# Rytova–Keldysh screening of a two-dimensional insulator: limits and scaling

**Problem.** A polarisable insulating sheet lies between two dielectrics. Find the screened interaction and its scales. Derive its limits and their first corrections as the distance, the environment, the polarisability and the height of a periodic cell are varied. Locate the crossovers, and evaluate them for a model of freestanding monolayer MoS₂.

**Premises and conventions.** Gaussian units are used, with $e^2=$ 14.40 eV Å. The results hold under the following premises.

- The sheet has zero thickness, lies at $z=0$ and is isotropic in its plane.
- Its response is static, linear and local. The dipole moment per area is $\mathbf P=\alpha\mathbf E_\parallel$, where $\mathbf E_\parallel$ is the total in-plane field and $\alpha>0$ is independent of wave vector.
- The half-spaces have isotropic dielectric constants $\epsilon_1,\epsilon_2\ge1$, with mean $\kappa=(\epsilon_1+\epsilon_2)/2$.

$W$ is the interaction energy of two charges $e$ in the sheet; opposite charges have $-W$. The Fourier convention is $W(q)=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}\,W(r)$.

## 1. The interaction in wave-vector space

*Derive $W(q)$ and identify the polarisation of the random phase approximation (RPA).*

Outside the sheet, Laplace's equation gives the potential $\phi_q\,e^{i\mathbf q\cdot\mathbf r-q|z|}$. The charge induced in the sheet is $-\nabla\cdot\mathbf P$, with Fourier component $-\alpha q^2\phi_q$. For a point charge $e$ at the origin, the jump of the normal displacement field requires

$$(\epsilon_1+\epsilon_2)\,q\,\phi_q=4\pi\left(e-\alpha q^2\phi_q\right).$$

Solving for $W=e\phi$ gives

$$\boxed{W(q)=\frac{2\pi e^2}{q(\kappa+r_0q)},\qquad r_0=2\pi\alpha.}\tag{1}$$

This is the RPA form $W=v/(1-v\Pi)$. Here $v=2\pi e^2/(\kappa q)$ is the interaction without the sheet, and $\Pi=-\alpha q^2/e^2$ is the induced number density per unit total potential energy.

## 2. Dimensional analysis and the limits in $q$

*Find the natural length and energy, and expand on both sides of the crossover.*

A dipole moment per area divided by a field is a length, so $\alpha$ and $r_0$ are lengths. Dimensions then require $W(r)=(e^2/r_0)\,f(r/r_0,\kappa)$. Equation (1) reduces the two arguments to one. Define

$$\ell=\frac{r_0}{\kappa},\qquad E_0=\frac{e^2}{r_0},\qquad t=q\ell,\qquad x=\frac r\ell .$$

Then

$$W(q)=\frac{2\pi E_0\ell^2}{t(1+t)}.\tag{2}$$

The environment changes the length $\ell$ and leaves the energy $E_0$ unchanged. Expanding in $t$ or in $1/t$ gives

$$W(q)=\frac{2\pi e^2}{\kappa q}\left[1-t+O(t^2)\right],\qquad t\ll1,\tag{3}$$

$$W(q)=\frac{2\pi e^2}{r_0q^2}\left[1-\frac1t+O(t^{-2})\right],\qquad t\gg1.$$

The two leading terms cross at $q=1/\ell$, where each is twice the value of (1). Since $v\Pi=-t$, the series of polarisation bubbles $v\sum_n(v\Pi)^n$ converges for $q<1/\ell$, and beyond this point the summed form (1) is required.

## 3. The interaction in real space

*Transform (2) and obtain a differential equation for the scaling function.*

The angular integral produces the Bessel function $J_0$:

$$W(r)=E_0F(x),\qquad F(x)=\int_0^\infty\frac{J_0(xt)}{1+t}\,dt.$$

Insert $1/(1+t)=\int_0^\infty e^{-(1+t)s}ds$ and use $\int_0^\infty J_0(xt)e^{-st}dt=(s^2+x^2)^{-1/2}$. With $s=xu$,

$$F(x)=\int_0^\infty\frac{e^{-s}\,ds}{\sqrt{s^2+x^2}}=\int_0^\infty\frac{e^{-xu}\,du}{\sqrt{1+u^2}}.\tag{4}$$

The last integral is the standard representation of $(\pi/2)(H_0-Y_0)$, where $H_0$ is the Struve function and $Y_0$ the Bessel function of the second kind. Hence

$$\boxed{W(r)=\frac{\pi e^2}{2r_0}\left[H_0\!\left(\frac{\kappa r}{r_0}\right)-Y_0\!\left(\frac{\kappa r}{r_0}\right)\right].}\tag{5}$$

The first integral in (4) shows that $F$ decreases with $x$, while $xF$ increases towards 1. The second gives $F''+F=\int_0^\infty e^{-xu}\sqrt{1+u^2}\,du$, and one integration by parts turns this into

$$F''+\frac{F'}{x}+F=\frac1x.\tag{6}$$

## 4. Small and large distances

*Derive both limits with their corrections.*

**Small $x$.** Integrating the first form of (4) by parts gives $F=\int_0^\infty e^{-s}\operatorname{arsinh}(s/x)\,ds$. Separate $\ln(2s/x)$ from the inverse hyperbolic sine and use $\int_0^\infty e^{-s}\ln s\,ds=-\gamma$, with $\gamma$ Euler's constant:

$$F=\Lambda+\int_0^\infty e^{-s}\ln\frac{1+\sqrt{1+x^2/s^2}}{2}\,ds,\qquad\Lambda=\ln\frac2x-\gamma.\tag{7}$$

The remaining integral is positive, increases with $x$ and vanishes as $x\to0$. The leading term is therefore $\Lambda$.

For the corrections, insert $F=\Lambda+b_1x+x^2(b_2\Lambda+b_3)+\dots$ into (6). The operator $d^2/dx^2+x^{-1}d/dx$ sends $\Lambda$ to $0$, $x$ to $1/x$, $x^2\Lambda$ to $4\Lambda-4$, and $x^2$ to $4$. Matching the terms in $1/x$, $\Lambda$ and $1$ gives $b_1=1$ and $b_2=b_3=-1/4$:

$$F=\Lambda+x-\frac{x^2}{4}(\Lambda+1)+O(x^3).\tag{8}$$

In physical variables,

$$W(r)\simeq\frac{e^2}{r_0}\left[\ln\frac{2r_0}{\kappa r}-\gamma+\frac{\kappa r}{r_0}\right],\qquad r\ll\ell.\tag{9}$$

**Large $x$.** Expand $(1+u^2)^{-1/2}=1-u^2/2+3u^4/8-\dots$ in (4) and integrate term by term:

$$F\sim\frac1x-\frac1{x^3}+\frac9{x^5}-\dots\tag{10}$$

The general term is $(-1)^n[(2n-1)!!]^2/x^{2n+1}$. Successive terms have a ratio of magnitude $(2n+1)^2/x^2$, so the series is asymptotic and divergent. The Taylor remainder of $(1+u^2)^{-1/2}$ has the sign of the first omitted term, so consecutive partial sums bracket $F$. In physical variables,

$$W(r)\simeq\frac{e^2}{\kappa r}\left[1-\frac{r_0^2}{\kappa^2r^2}\right],\qquad r\gg\ell.\tag{11}$$

There is no term in $r^{-2}$. The first correction in (3) is the constant $-2\pi e^2r_0/\kappa^2$, whose transform vanishes at $r>0$.

## 5. The crossover in distance

*Locate the crossover and interpret it through the induced charge.*

Equations (7) and (4) give $\Lambda<F<1/x$ for every $x>0$. The two leading forms never intersect, so the crossover is defined by equal errors:

$$F-\Lambda=\frac1x-F.$$

The left side rises from zero. The right side equals $\int_0^\infty e^{-xu}[1-(1+u^2)^{-1/2}]\,du$ and falls from infinity to zero. There is thus one root, $x_*=$ 0.687.

The relative errors $1-\Lambda/F$ and $1/(xF)-1$ are monotonic as well. The logarithm has a relative error below 0.1 for $x$ less than 0.215, and the Coulomb form for $x$ greater than 2.47. Between these limits, which differ by a factor of 11.5, neither leading form meets the tolerance.

Compared with the full interaction $W/E_0=F(x)$, the logarithm $\Lambda$ is too low and the Coulomb form $1/x$ too high at every distance, as the plot against $x=\kappa r/r_0$ shows for any $\kappa$ and $r_0$. At $x_*=$ 0.687, the full curve lies midway between the two. The outer vertical lines, at $x=$ 0.215 and $x=$ 2.47, mark where the logarithm and the Coulomb form, respectively, have a relative error of 0.1.

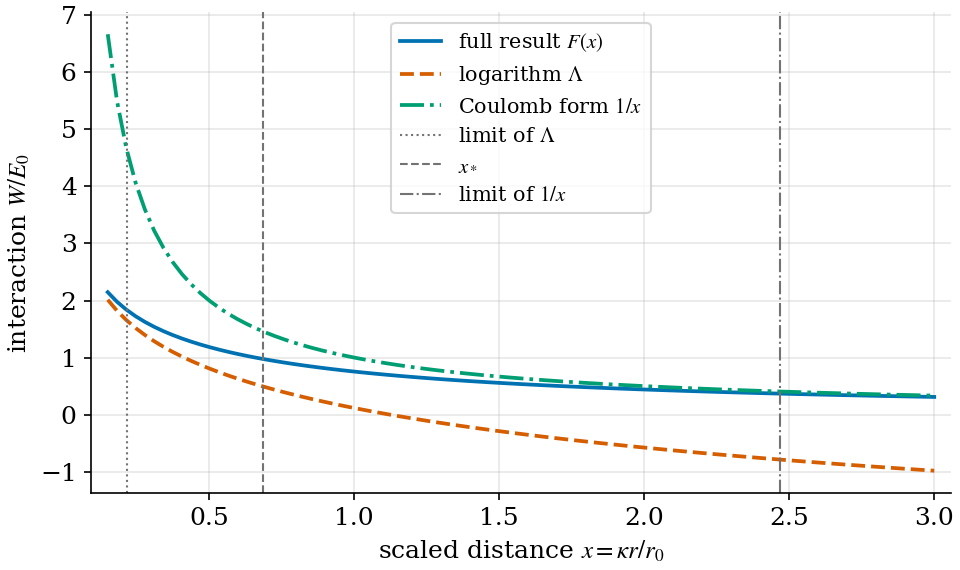

Let $Q(r)$ be the source charge plus the charge induced in the sheet within radius $r$. The divergence theorem applied to $\mathbf P=-\alpha\nabla\phi$ gives

$$Q=e+2\pi r\alpha\,\frac{d\phi}{dr}=e\left[1+xF'(x)\right].\tag{12}$$

By (8) and (10),

$$\frac Qe\simeq x-\frac{x^2}{4}(2\Lambda+1)\quad(x\ll1),\qquad\frac Qe\simeq1-\frac1x+\frac3{x^3}\quad(x\gg1).$$

Since $Q\to0$ at the origin, the sheet cancels the source with a point charge $-e$, which removes the $1/r$ singularity. Since $Q\to e$ at infinity, the net induced charge is zero, and the leading tail is independent of $r_0$. The compensating charge $+e$ is spread over a distance of order $\ell$, with half of it inside $x=$ 1.17.

## 6. Limits in the polarisability and the environment

*Vary $r_0$ and $\kappa$ at fixed $r$.*

Define the local exponent $\nu=-xF'/F$. Differentiating $W=(e^2/r_0)F(\kappa r/r_0)$ gives

$$\frac{\partial\ln W}{\partial\ln r}=\frac{\partial\ln W}{\partial\ln\kappa}=-\nu,\qquad\frac{\partial\ln W}{\partial\ln r_0}=-(1-\nu).$$

The expansions (8) and (10) yield

$$\nu\simeq\frac{1-x}{\Lambda+x}\quad(x\ll1),\qquad\nu\simeq1-\frac2{x^2}\quad(x\gg1).$$

The sheet therefore controls $W$ at small $x$, and the environment controls it at large $x$. The two sensitivities are equal at $\nu=1/2$, which occurs at $x=$ 0.291.

**Polarisability.** For $r_0\ll\kappa r$, equation (11) applies, and the sheet lowers $W$ at second order in $r_0$. For $r_0\gg\kappa r$, equation (9) applies, and $W$ falls as $r_0^{-1}\ln(r_0/\kappa r)$. The crossover lies at $r_0=\kappa r/x_*$. The limits $r\to0$ and $r_0\to0$ do not commute: the ratio $xF$ of $W$ to $e^2/(\kappa r)$ tends to 0 if $r\to0$ first, and to 1 if $r_0\to0$ first.

**Environment.** For $\kappa\gg r_0/r$, $W$ falls as $1/\kappa$, with the relative correction $-r_0^2/(\kappa r)^2$. The crossover lies at $\kappa=x_*r_0/r$. Because $\kappa\ge1$, a separation $r>x_*r_0$ is on the Coulomb side in every environment.

For $\kappa\ll r_0/r$, subtracting the freestanding form of (9) gives

$$W_\kappa(r)-W_1(r)\simeq-E_0\ln\kappa+E_0(\kappa-1)\frac r{r_0}.\tag{13}$$

At short distance the environment thus shifts $W$ by a constant, and the leading force $e^2/(r_0r)$ is independent of $\kappa$. The electrostatic self-energy of a static point charge is half its interaction with itself. Its change on embedding the sheet is therefore finite and equals $-\tfrac12E_0\ln\kappa$.

## 7. Limits in the supercell height

*Repeat the sheet with period $L$ in vacuum and find the in-plane dielectric function.*

Apply an external potential $\phi_{\rm ext}e^{i\mathbf q\cdot\mathbf r}$ that is independent of $z$. Every sheet then feels the same total potential $\phi_s$, and the sheet at $z=nL$ contributes the induced potential $-r_0q\,\phi_s\,e^{-q|z-nL|}$. The two dimensionless parameters are

$$y=\frac{qL}{2},\qquad\eta=\frac{2r_0}{L}=\frac{4\pi\alpha}{L}.$$

With $\sum_{n=-\infty}^{\infty}e^{-q|n|L}=\coth y$, the screening factor in the plane of a sheet is

$$\epsilon_s=\frac{\phi_{\rm ext}}{\phi_s}=1+r_0q\coth y.\tag{14}$$

The induced potential averaged over $z$ is $-\eta\phi_s$. The macroscopic dielectric function is defined as $\phi_{\rm ext}$ divided by the averaged total potential, so $1/\epsilon_M=1-\eta/\epsilon_s$. Using $r_0q=\eta y$,

$$\epsilon_M=1+\frac{\eta}{1+\eta(y\coth y-1)}.\tag{15}$$

**Small $qL$.** For $y\ll1$ and $\eta y^2\ll1$, the expansion $y\coth y\simeq1+y^2/3$ gives

$$\epsilon_s\simeq1+\eta+\frac{r_0Lq^2}{6},\qquad\epsilon_M\simeq1+\eta-\frac{(r_0q)^2}{3}.$$

Both have the long-wavelength limit

$$\boxed{\epsilon_M(q\to0)=1+\frac{4\pi\alpha}{L}.}\tag{16}$$

This constant depends on the cell, whereas $L(\epsilon_M-1)/2=r_0$ is a property of the sheet. It approaches $2r_0/L$ for $L\ll2r_0$ and 1 for $L\gg2r_0$, with the crossover at $L=2r_0$.

**Large $qL$.** At fixed $q$, the expansion $\coth y\simeq1+2e^{-qL}$ gives

$$\epsilon_s\simeq1+r_0q\left(1+2e^{-qL}\right),\qquad\epsilon_M=1+\frac{2r_0}{L(1+r_0q)}+O(L^{-2}).$$

Thus $\epsilon_s$ recovers the factor $1+r_0q$ of the isolated sheet exponentially fast, while $\epsilon_M$ tends to 1 as $1/L$. The two leading forms of $\epsilon_s-1$, namely $\eta$ and $r_0q$, cross at $qL=2$.

The repeated sheets raise $\epsilon_s-1$ by the relative amount $\coth y-1$. Keeping this below $\delta$ requires

$$L>\frac1q\ln\left(1+\frac2\delta\right).\tag{17}$$

No finite cell satisfies (17) at all wave vectors.

## 8. Numbers for freestanding monolayer MoS₂

*Evaluate the scales, the interaction and the supercell response.*

The monolayer is modelled with $\kappa=1$ and an assumed $r_0=$ 40 Å. A second environment with an assumed $\kappa=$ 4 serves for comparison. All results below belong to this model. Its scales are $\alpha=$ 6.37 Å, $E_0=$ 360 meV and, for the freestanding sheet, $1/\ell=$ 0.0250 Å⁻¹.

The crossover distances are:

| Criterion | $x$ | $r$ (Å), $\kappa=1$ | $r$ (Å), $\kappa=$ 4 |
|---|---|---|---|
| Logarithm in error by 0.1 | 0.215 | 8.61 | 2.15 |
| Equal sensitivity to $\kappa$ and $r_0$ | 0.291 | 11.7 | 2.91 |
| Equal errors | 0.687 | 27.5 | 6.87 |
| $Q=e/2$ | 1.17 | 46.8 | 11.7 |
| Coulomb form in error by 0.1 | 2.47 | 98.7 | 24.7 |

The next table gives the freestanding interaction (5). Its first distance is the compiled lattice constant $a$ of bulk 2H-MoS₂ (arXiv:1605.07067). The first two rows are compared with (9), and the last two with (11).

| $r$ (Å) | $W$ (meV) | Leading term (meV) | With first correction (meV) |
|---|---|---|---|
| 3.16 | 981.9 | 955.5 | 983.9 |
| 10 | 616.2 | 540.8 | 630.8 |
| 120 | 111.7 | 120.0 | 106.7 |
| 400 | 35.67 | 36.00 | 35.64 |

Embedding the sheet in the second environment divides $W$ by 2.27 at 10 Å and by 3.97 at 400 Å, where the ratio is close to $\kappa$. The constant in (13) lowers $W$ at short distance by 499 meV, and the self-energy falls by 250 meV.

The last table evaluates (14) to (16). The first period is chosen as half the compiled bulk lattice constant $c=$ 12.294 Å (same source). At $q=1/r_0$ the isolated sheet has $\epsilon_s=2$.

| $L$ (Å) | $\epsilon_M(q\to0)$ | $\epsilon_M(q=1/r_0)$ | $\epsilon_s(q=1/r_0)$ |
|---|---|---|---|
| 6.147 | 14.0 | 13.7 | 14.0 |
| 20 | 5 | 4.69 | 5.08 |
| 80 | 2 | 1.76 | 2.31 |
| 200 | 1.40 | 1.25 | 2.01 |

By (17), a tolerance $\delta=$ 0.01 at $q=1/r_0$ requires a cell higher than 212 Å, which is 5.30 times $r_0$.